## How do the glass transition and fragility respond when the constraints change?

Consider a model Ge$_x$Se$_{1-x}$ film, a chalcogenide semiconductor glass whose network is held together by bond-stretching and bond-bending constraints. One quantity is changed at a time: the germanium fraction, the free energy needed to break a selenium angle constraint, or the high-temperature limit of the viscosity. In which direction does the glass transition temperature $T_g$ move, how far, and what happens to the fragility $m$? Finally, can two changes cancel in $T_g$ and still leave a trace in $m$?

### The model

Each Ge atom has four bonds and each Se atom two. An atom with $r$ bonds contributes $r/2$ stretching constraints, because each bond is shared by two atoms, and $2r-3$ angular constraints. Ge therefore brings 2 stretching and 5 angular constraints, and Se brings 1 of each. All constraints are taken as independent.

In the temperature range considered, the stretching constraints and the Ge angles are taken to be intact. A fraction $q(T)$ of the Se angles is intact. The number of constraints per atom is then

$$n(T,x)=7x+(1-x)\,[1+q(T)],$$

and the number of floppy modes per atom is

$$f(T,x)=3-n(T,x)=2-6x-(1-x)\,q(T).$$

For $q\le 1$ this gives $f\ge 1-5x$, so $f$ is positive for every $x<1/5$. All compositions below satisfy this condition.

A Se angle counts as intact if it survives $M$ independent breaking attempts during a fixed observation time. Each attempt succeeds with probability $e^{-u}$, where $u=\Delta F/k_BT$ and $\Delta F$ does not depend on temperature. Hence

$$q(T)=\left(1-e^{-u}\right)^{M}.$$

Heating lowers $u$ and thereby lowers $q$, so $f$ rises with temperature at fixed composition. Its logarithmic slope is

$$\Theta\equiv\left(\frac{\partial\ln f}{\partial\ln T}\right)_x=\frac{(1-x)\,q}{f}\,\frac{M\,u}{e^{u}-1}>0 .$$

### From floppy modes to $T_g$ and $m$

The Adam–Gibbs relation, with $\eta$ measured in Pa s, reads

$$\log_{10}\eta=L_\infty+\frac{B}{T\,S_c(T,x)} .$$

The configurational entropy is taken as $S_c=s f$. The constants $B$ and $s$ depend on neither temperature nor composition, and they stay fixed in every change below. The glass transition is defined by $\log_{10}\eta(T_g)=L_g$ with $L_g=$ 12. With $m_0=L_g-L_\infty$ it follows that

$$m_0\,T_g\,f(T_g)=\frac{B}{s}.$$

The right-hand side is common to all cases. If $L_\infty$ is also the same for two compositions $x$ and $x_0$, division gives

$$\frac{T_g(x)}{T_g(x_0)}=\frac{f(T_g(x_0),x_0)}{f(T_g(x),x)} .$$

This is an implicit equation, since $T_g(x)$ stands on both sides. It has one solution: $Tf$ grows steadily with $T$, from zero to arbitrarily large values.

The fragility is the slope of the viscosity curve on the reduced scale $T_g/T$:

$$m=\left.\frac{d\log_{10}\eta}{d(T_g/T)}\right|_{T=T_g}=-\left.T\,\frac{d\log_{10}\eta}{dT}\right|_{T=T_g}=m_0\,(1+\Theta),$$

with $\Theta$ taken at $T_g$ and at fixed composition.

### The reference state

The reference composition is $x_0=$ 0.10. The parameters of the model are assumed: $T_g=$ 360 K at $x_0$, $\Delta F=$ 0.22 eV, $M=$ 1000 and $L_\infty=$ −3. All results below belong to this model.

At the reference glass transition, $u=$ 7.09, the intact fraction is $q=$ 0.435, and $f=$ 1.01. The slope is $\Theta=$ 2.29. With $m_0=$ 15 the fragility is $m=$ 49.4.

### Reasoning: the signs and the bounds

**Change 1: more germanium, $x$ from 0.10 to 0.15.** At fixed temperature $\partial f/\partial x=-6+q<0$, so the network loses floppy modes. The product $Tf$ then falls below its required value, and the temperature must rise to restore it. Hence $T_g$ goes up.

The rise also breaks Se angles, which returns some floppy modes. The new $T_g$ therefore stays below the value obtained by freezing $q$ at its reference value.

**Change 2: stiffer Se angles, $\Delta F$ from 0.22 to 0.24 eV.** More angles are intact at a given temperature, $f$ is lower, and $T_g$ again goes up.

An upper bound follows from scaling. If $T$ rose in proportion to $\Delta F$, then $u$, $q$ and $f$ would keep their reference values, and $Tf$ would be too large. So $T_g$ rises by a smaller factor than $\Delta F$.

**Change 3: a tenfold higher viscosity limit, $L_\infty$ from −3 to −2.** With $B$ fixed, the whole viscosity curve moves up by one decade. The liquid reaches the defining viscosity at a higher temperature, so $T_g$ goes up.

Here $m_0$ falls and $T_gf$ must grow by the inverse factor. Since $f$ itself grows with temperature, $T_g$ grows by less than that factor.

**Change 4: more germanium at unchanged $T_g$.** Let $x$ rise as in change 1, while $\Delta F$ is adjusted to hold $T_g$ at its reference value. Germanium pushes $T_g$ up, so $\Delta F$ must go down.

These arguments use the monotonic behaviour of $f$. The fragility contains the slope of $f$ as well, so the sign of its change is left to the calculation.

### Reasoning: the first-order sizes

Take the logarithm of $m_0T_gf=B/s$ and differentiate. For a parameter $p$ that enters through $f$,

$$\frac{d\ln T_g}{dp}=-\frac{1}{1+\Theta}\,\frac{\partial\ln f}{\partial p}=-\frac{m_0}{m}\,\frac{\partial\ln f}{\partial p}.$$

The factor $m_0/m$ is the feedback from constraint breaking. For the same value of $\partial\ln f/\partial p$, a larger $m/m_0$ means a smaller shift of $T_g$.

For the composition this gives

$$\frac{d\ln T_g}{dx}=\frac{m_0}{m}\,\frac{6-q}{f}.$$

For $\Delta F$, note that $f$ depends on $\Delta F$ and $T$ through their ratio, so $\partial\ln f/\partial\ln\Delta F=-\Theta$. Therefore

$$\frac{d\ln T_g}{d\ln\Delta F}=\frac{\Theta}{1+\Theta}=1-\frac{m_0}{m}.$$

For $L_\infty$, the relation $dm_0=-dL_\infty$ leads to

$$\frac{d\ln T_g}{dL_\infty}=\frac{1}{m}.$$

At the reference state the three coefficients are 1.68, 0.696 and 0.0202, in that order. The first-order shifts of $T_g$ are then:

- change 1: 30.2 K;
- change 2: 22.8 K;
- change 3: 7.29 K.

For change 4 the first two contributions must cancel. This gives a first-order estimate of 0.194 eV for the adjusted $\Delta F$.

### Calculation: the full response

For changes 1 to 3 the condition $m_0T_gf=B/s$ is solved numerically for $T_g$, with the changed parameter inserted in full.

Change 4 has a closed solution. Because $T_g$ and $m_0$ are unchanged, $f$ must keep its reference value $f_0$. With $x_1$ the new composition, the required intact fraction is

$$q_4=\frac{2-6x_1-f_0}{1-x_1},$$

and inversion of the survival law gives

$$\Delta F_4=-k_BT_g\,\ln\!\left(1-q_4^{1/M}\right).$$

The numbers are $q_4=$ 0.108 and $\Delta F_4=$ 0.189 eV.

| Case | $T_g$ (K) | Shift (K) | $q(T_g)$ | $f(T_g)$ | $m$ |
|---|---|---|---|---|---|
| Reference | 360 | 0 | 0.435 | 1.01 | 49.4 |
| 1: more Ge | 395 | 34.6 | 0.212 | 0.920 | 44.5 |
| 2: higher $\Delta F$ | 383 | 22.6 | 0.501 | 0.949 | 50.9 |
| 3: higher $L_\infty$ | 368 | 7.76 | 0.380 | 1.06 | 44.4 |
| 4: more Ge, lower $\Delta F$ | 360 | 0 | 0.108 | 1.01 | 33.5 |

All signs agree with the reasoning, and the bounds hold as well.

**Change 1.** With $q$ frozen at its reference value, the glass transition would lie at 497 K. Constraint breaking brings it down to 395 K. The full shift exceeds the first-order estimate. The composition coefficient grows along the way, from 1.68 at the reference to 2.12 at the new glass transition. The fragility falls.

**Change 2.** Proportional scaling with $\Delta F$ would give 393 K, above the calculated 383 K. More Se angles are intact at the new glass transition than at the old one. The fragility rises.

**Change 3.** The bound from the ratio of the two $m_0$ values is 386 K, and the calculated value lies below it. The fragility falls. Part of this fall comes from $m_0$, which drops from 15 to 14. The rest comes from $\Theta$, which drops from 2.29 to 2.17.

**Change 4.** The two changes cancel in $T_g$ but not in $m$, which falls from 49.4 to 33.5. Both liquids have the same number of floppy modes at $T_g$. They differ in how fast that number changes with temperature, as $\Theta$ falls from 2.29 to 1.24.

The reference liquid and the liquid of change 4 are compared by their viscosities on the reduced scale $T_g/T$, with $T_g=$ 360 K, $M=$ 1000 and $L_\infty=$ −3 the same for both. The curves meet at $L_g$ when $T=T_g$, but the reference curve arrives there more steeply. Above $T_g$ the reference liquid is the less viscous of the two.

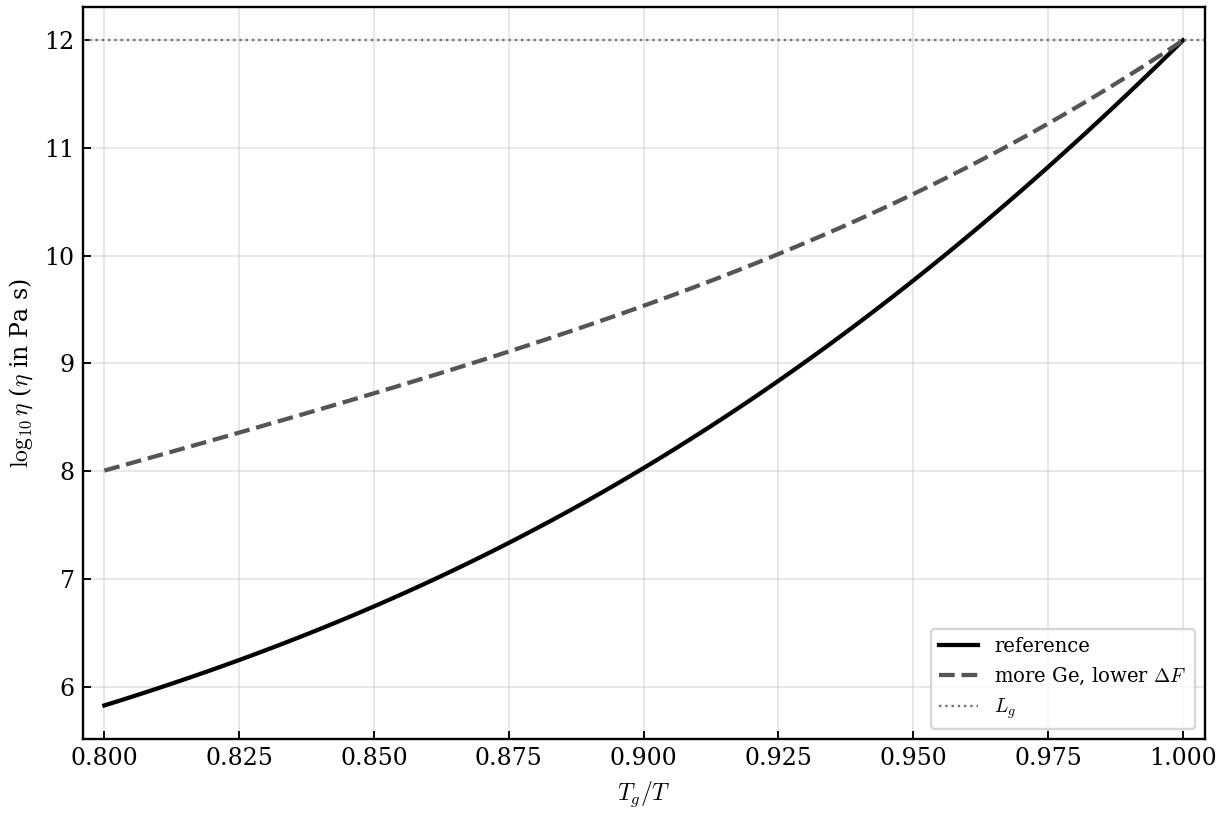

### What the comparison shows

$T_g$ fixes the product $m_0f(T_g)$ once $B/s$ is known, whereas $m/m_0$ fixes the logarithmic slope of $f$ there. Two networks with equal $T_g$ and equal $m_0$ can thus have different fragilities.

The response formulas also separate two kinds of change. When $m/m_0$ grows, the feedback factor $m_0/m$ weakens the effect of a given relative loss of floppy modes. At the same time the coefficient $1-m_0/m$ for the breaking free energy approaches 1, and $T_g$ follows $\Delta F$ more nearly in proportion. In the opposite limit, $\Theta\to0$, the fragility tends to $m_0$, a small relative change of $\Delta F$ leaves $T_g$ unchanged to first order, and a loss of floppy modes acts on $T_g$ without feedback.